# Coupling and length of a caesium tube from its Bethe spectrum

## Model and data

I want to infer the contact coupling $g$ and the length $L$ of a tube of Cs-133 atoms from its excitation frequencies. I assume that the tube holds $N=3$ identical bosons of mass $m$ = 132.905 amu, that their transverse motion is frozen, and that they move on a ring of circumference $L$ with no axial potential:

$$H=-\frac{\hbar^2}{2m}\sum_{j}\frac{\partial^2}{\partial x_j^2}+g\sum_{j<l}\delta(x_j-x_l),\qquad g>0 .$$

I define $c=mg/\hbar^2$, $\lambda=cL$ and $\gamma=cL/N$. The values I infer are parameters of this model.

The data are made for the exercise. They are three transition frequencies $\nu=(E-E_{\rm ground})/h$, rounded to whole hertz, with independent errors of standard deviation $\sigma$ = 2 Hz. I take the mass, the atom number and the assignment of the upper states as known. The labels $I_j$ are defined in Eq. (3) below.

| Line | Upper state $(I_1,I_2,I_3)$ | Frequency (Hz) |
|---|---|---|
| A | $(0,1,2)$ | 469 |
| B | $(-2,0,2)$ | 678 |
| C | $(-3,0,3)$ | 1862 |

I will fix the two unknowns with A and B and keep C as a check.

## The forward problem

Bose symmetry lets me work in the sector $x_1<\dots<x_N$, where the particles are free. Near a contact, the relative coordinate $x=x_{j+1}-x_j$ has the Hamiltonian $-(\hbar^2/m)\partial_x^2+g\delta(x)$. Integrating across $x=0$ for an even function gives $2\partial_x\psi(0^+)=c\,\psi(0)$. Since $2\partial_x=\partial_{j+1}-\partial_j$, the cusp condition is

$$(\partial_{j+1}-\partial_j)\psi=c\,\psi\qquad\text{at }x_{j+1}=x_j^+ . \tag{1}$$

I try a sum over the permutations $P$ of $N$ distinct wave numbers,

$$\psi=\sum_P w_P\exp\Big(i\sum_j k_{Pj}\,x_j\Big).$$

Take a term with amplitude $w$ that has $k,k'$ in positions $j,j+1$, and its partner with amplitude $w'$ that has them exchanged. Equation (1) holds if $i(k'-k)(w-w')=c(w+w')$, that is,

$$\frac{w'}{w}=\frac{k-k'-ic}{k-k'+ic}.$$

Periodicity requires $\psi(0,x_2,\dots,x_N)=\psi(x_2,\dots,x_N,L)$. Term by term, the amplitude with $k_j$ in first place must equal $e^{ik_jL}$ times the amplitude with $k_j$ moved to last place. The move takes $N-1$ exchanges, so

$$e^{ik_jL}=\prod_{l\ne j}\frac{k_j-k_l+ic}{k_j-k_l-ic}. \tag{2}$$

Each factor equals $-\exp\{-2i\arctan[(k_j-k_l)/c]\}$, with the arctangent between $-\pi/2$ and $\pi/2$. Taking the logarithm gives the Bethe equations, and the kinetic operator acting inside the sector gives the energy:

$$k_jL=2\pi I_j-2\sum_{l}\arctan\frac{k_j-k_l}{c},\qquad E=\frac{\hbar^2}{2m}\sum_j k_j^2 . \tag{3}$$

The $I_j$ absorb the sign $(-1)^{N-1}$, so they are integers for odd $N$ and half-odd integers for even $N$. For $c>0$, the theorems of Lieb and Liniger and of Yang and Yang give one real solution with distinct $k_j$ for each set of distinct $I_j$. They identify the ground state with consecutive $I_j$ centred on zero, here $(-1,0,1)$.

## What each line measures

**Line A.** Raising every $I_j$ by 1 raises every $k_j$ by $2\pi/L$ and leaves the differences in Eq. (3) unchanged. The ground state has $\sum_j k_j=0$, so the energy rises by $3(\hbar^2/2m)(2\pi/L)^2$ and

$$\nu_A=\frac{3h}{2mL^2}. \tag{4}$$

This line is independent of the coupling.

**Lines B and C.** For the labels $(-n,0,n)$ the wave numbers are $(-q_n,0,q_n)/L$, and Eq. (3) reduces to

$$q_n+\Theta(q_n/\lambda)=2\pi n,\qquad \Theta(u)=2\arctan u+2\arctan 2u . \tag{5}$$

The energy is $\hbar^2q_n^2/(mL^2)$, and $n=1$ is the ground state. Dividing the transition frequencies by Eq. (4) leaves functions of $\lambda$ alone:

$$\frac{\nu_B}{\nu_A}=r_2,\qquad \frac{\nu_C}{\nu_A}=r_3,\qquad r_n(\lambda)=\frac{q_n^2-q_1^2}{6\pi^2}. \tag{6}$$

## Is the inverse unique?

I write $u_n=q_n/\lambda$ and differentiate Eq. (5):

$$s_n\equiv\frac{d\ln q_n}{d\ln\lambda}=\frac{\Theta'(u_n)}{\lambda+\Theta'(u_n)},\qquad \Theta'(u)=\frac{2}{1+u^2}+\frac{4}{1+4u^2}.$$

The sensitivity of a frequency ratio is then

$$S_n\equiv\frac{d\ln r_n}{d\ln\lambda}=\frac{2\,(q_n^2s_n-q_1^2s_1)}{q_n^2-q_1^2}. \tag{7}$$

To find its sign I use

$$q_n^2s_n=\lambda^2\left[\frac1{u_n^2}+\frac{\lambda}{u_n^2\,\Theta'(u_n)}\right]^{-1}.$$

Both $u^2$ and $u^2\Theta'(u)$ increase with $u>0$, and $u_n$ increases with $n$. Hence $S_2>0$, and $r_2$ rises strictly with $\lambda$.

For $\lambda\to\infty$, $q_n\to2\pi n$ and $r_2\to2$. For $\lambda\to0$ I use $\Theta(u)\simeq2\pi-3/u$ at large $u$, which gives $q_2\to2\pi$ and $q_1^2\simeq3\lambda$, so $r_2\to2/3$. The ground energy in this limit is $3g/L$, the first-order shift of three pairs in a uniform state, which confirms the factor in $c=mg/\hbar^2$.

A ratio $\nu_B/\nu_A$ between $2/3$ and $2$ therefore determines one positive $\lambda$. My data give 1.446, inside this interval.

## Inversion

Equation (4) gives $L=\sqrt{3h/(2m\nu_A)}$ = 3.099 μm.

For the coupling I take $u=u_1$ as the unknown. Equation (5) with $n=1$ and Eq. (6) give

$$q_1=2\pi-\Theta(u),\qquad q_2=\sqrt{q_1^2+6\pi^2\nu_B/\nu_A},\qquad \lambda=q_1/u .$$

Equation (5) with $n=2$ becomes a single equation for $u$:

$$q_2+\Theta(u\,q_2/q_1)=4\pi .$$

Its root is $u$ = 0.1763, with $q_1$ = 5.256, $q_2$ = 10.64 and $\lambda$ = 29.8. From these follow $\gamma=\lambda/3$, $c=\lambda/L$ and $g=\hbar^2c/m$, which I tabulate below with their errors.

## How the errors carry through

I work to first order in the relative errors $a=\delta\nu_A/\nu_A$ and $b=\delta\nu_B/\nu_B$. Equation (4) gives the change of $L$. Equations (6) and (7) give $b-a=S_2\,\delta\lambda/\lambda$. With $c=\lambda/L$,

$$\frac{\delta L}{L}=-\frac a2,\qquad \frac{\delta\gamma}{\gamma}=\frac{b-a}{S_2},\qquad \frac{\delta c}{c}=\frac{\delta g}{g}=\frac{b}{S_2}-\Big(\frac1{S_2}-\frac12\Big)a . \tag{8}$$

At the solution $S_2$ = 0.241, so a relative error in the frequency ratio is amplified by a factor of 4.14 in $\gamma$. A common error of the frequency scale, $a=b$, cancels in $\gamma$ and changes $c$ by the fraction $a/2$.

For independent errors, with $\epsilon_A=\sigma/\nu_A$ and $\epsilon_B=\sigma/\nu_B$, the variances add:

$$\frac{\sigma_L}{L}=\frac{\epsilon_A}{2},\qquad \frac{\sigma_\gamma}{\gamma}=\frac{\sqrt{\epsilon_A^2+\epsilon_B^2}}{S_2},\qquad \frac{\sigma_c}{c}=\sqrt{\frac{\epsilon_B^2}{S_2^2}+\Big(\frac1{S_2}-\frac12\Big)^2\epsilon_A^2}.$$

| Parameter | Inferred value | Relative standard deviation |
|---|---|---|
| $L$ | (3.099 ± 0.007) μm | 0.21 % |
| $\gamma$ | 9.94 ± 0.21 | 2.1 % |
| $c$ | (9.62 ± 0.19) μm⁻¹ | 2.0 % |
| $g$ | 4.85 × 10⁻³⁷ J m | 2.0 % |

The error $a$ enters $L$ and $c$ with the same sign. Their correlation coefficient is $(1/S_2-1/2)\,\epsilon_A/(\sigma_c/c)$ = 0.79.

To check the linearisation I repeat the full inversion with shifted data. Raising $\nu_B$ by $\sigma$ changes $\ln c$ by 0.0122, against 0.0122 from Eq. (8). Raising $\nu_A$ by $\sigma$ changes it by −0.0154, against −0.0155.

## The line held back

With the inferred $\lambda$, Eq. (5) gives $q_3$ = 16.20, and I predict $\nu_C=\nu_Ar_3$ = 1860 Hz. The relative error of this prediction is $a+(S_3/S_2)(b-a)$, with $S_3$ = 0.191. Its standard deviation is therefore

$$\nu_C\sqrt{(1-S_3/S_2)^2\epsilon_A^2+(S_3/S_2)^2\epsilon_B^2},$$

or 4.6 Hz. The datum differs from the prediction by 2 Hz. This is less than the standard deviation of the difference, 5.1 Hz, which includes the error of line C itself. The third line is consistent with the model.

## Why I need line A

Had I used B and C, the error of the coupling would have been

$$\frac{\delta\gamma}{\gamma}=\frac{b-\delta\nu_C/\nu_C}{S_2-S_3}.$$

The amplification factor is then 20, and the relative standard deviation of $\gamma$ is 6.2 %. That is more than twice the value from A and B, although C has the smallest relative error of the three lines.

The reason shows in the expansion $\Theta(u)=6u-6u^3+\dots$ If I keep the linear term alone, Eq. (5) gives

$$\frac{q_n}{L}=\frac{2\pi n}{L+6/c}.$$

At this order B and C both measure the single length $L+6/c$, and $\nu_C/\nu_B=8/3$ whatever the coupling. Their ratio begins to depend on $\lambda$ through the cubic term. Line A measures $L$ itself and so separates $L$ from $6/c$ already at linear order.

The same truncation gives $r_2=2/(1+2/\gamma)^2$, from which I would infer $\gamma$ = 11.3. This exceeds the solution of the full Bethe equations, $\gamma$ = 9.94 ± 0.21, by more than five standard deviations, so at this precision the linear term alone is not enough.

Compared with the ratio $r_2$ from the full Bethe equations, plotted against $\gamma$ for $N=3$, the truncated ratio lies too low: both approach 2 at strong coupling, but at weak coupling the full curve tends to $2/3$ and the truncated one to zero. The full curve meets my data, $\nu_B/\nu_A$ = 1.446, at $\gamma$ = 9.94, whereas the truncated curve reaches that value only at $\gamma$ = 11.3.

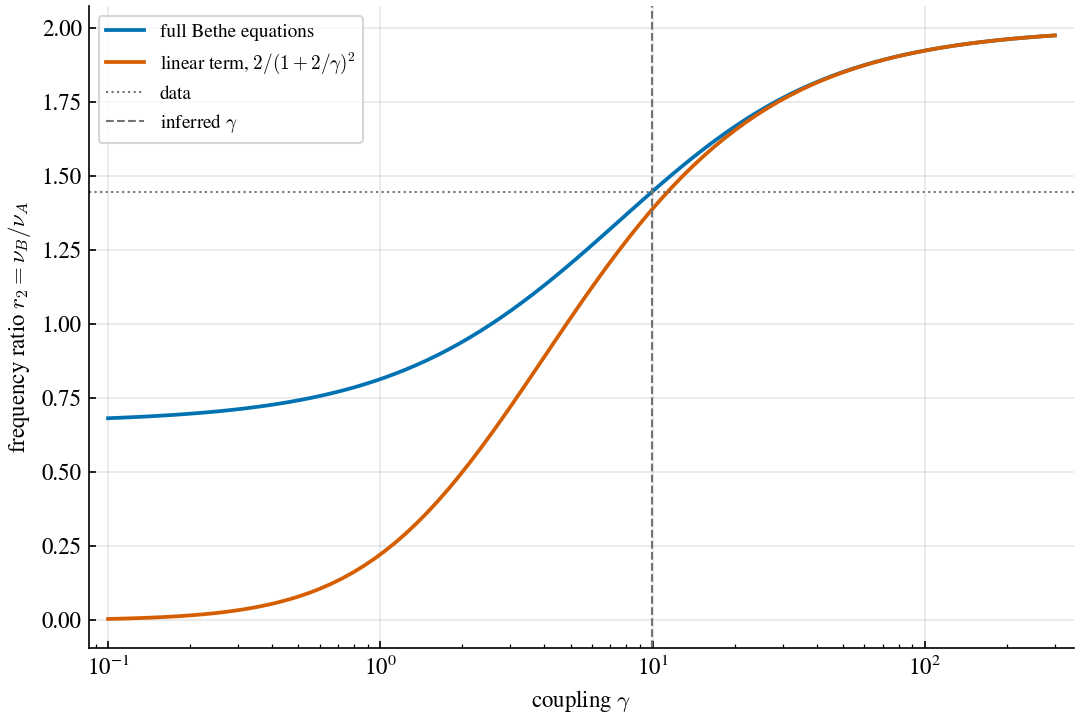

